# Prediction: doubling the mixing parameter to β = 2

Anderson mixing of depth 1 combines the two latest densities, then takes a step of size $\beta$ along the averaged residual. The curves show what remains of each error component in the averaged residual at step 2, the first at which an old density has been dropped. The test case is a 20-site mean-field Hubbard chain, linearized at its solution, with response matrix $A$.

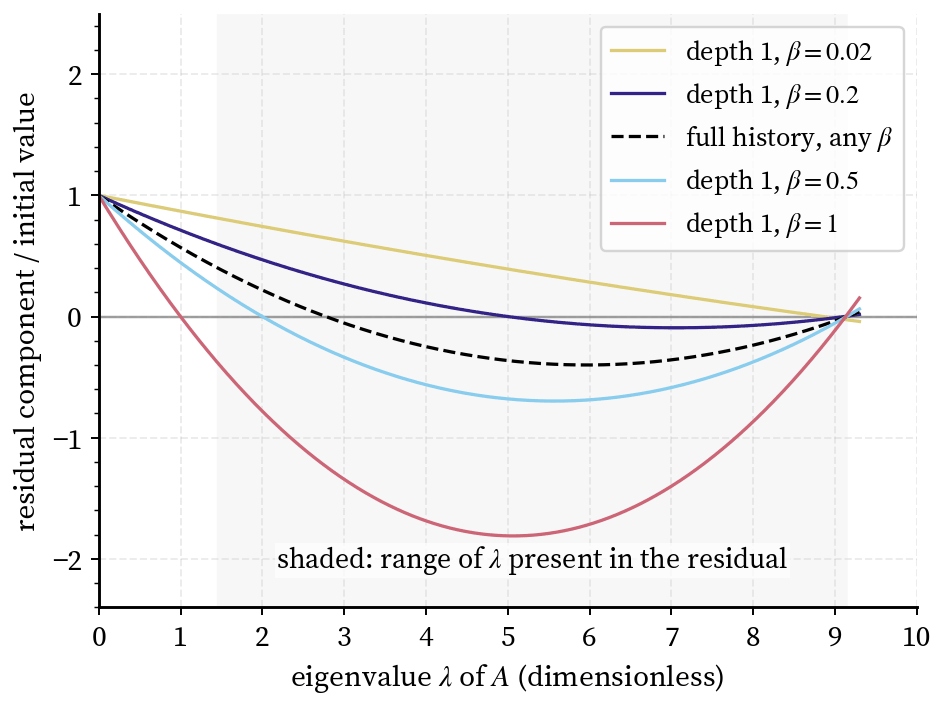

## Two roots fix the curve

Each solid curve is a parabola that starts at 1 and has two roots. One is pinned at $\lambda = 1/\beta$: follow light blue and salmon to their left-hand zeros. The other is chosen by least squares. For the three larger $\beta$, it lies almost at the same place, near the right edge of the shaded band. Call it $b$. Halfway between the roots, the parabola reaches

$$p_{\min} = -\frac{(\beta b-1)^2}{4\beta b}.$$

Read $b$ from the figure, set $\beta=1$, and compare the result with the bottom of the salmon curve.

## The new curve

**Prediction:** at $\beta=2$ the left root moves to $\lambda=0.5$, outside the band, where there is no error to remove. The right root should hardly move. It depends on $\beta$ only through the position of the pinned root. From dark blue to salmon that position shifts from 5 to 1, yet the right root barely responds; now the shift is only 0.5.

With your value of $b$, the dip comes out at about $-4$, near $\lambda=4.8$, well below the frame of the present plot. Doubling $\beta$ more than doubles the dip. Components from the left edge of the band up to $\lambda\approx8.5$ would emerge reversed in sign and larger than they started.

The same rule finds a $\beta$ for which step 2 loses nothing to the short history. Take the reciprocal of the dashed curve's left-hand zero: the unrestricted optimum for this step already has a root there. At that $\beta$, the solid curve should lie exactly on the dashed one.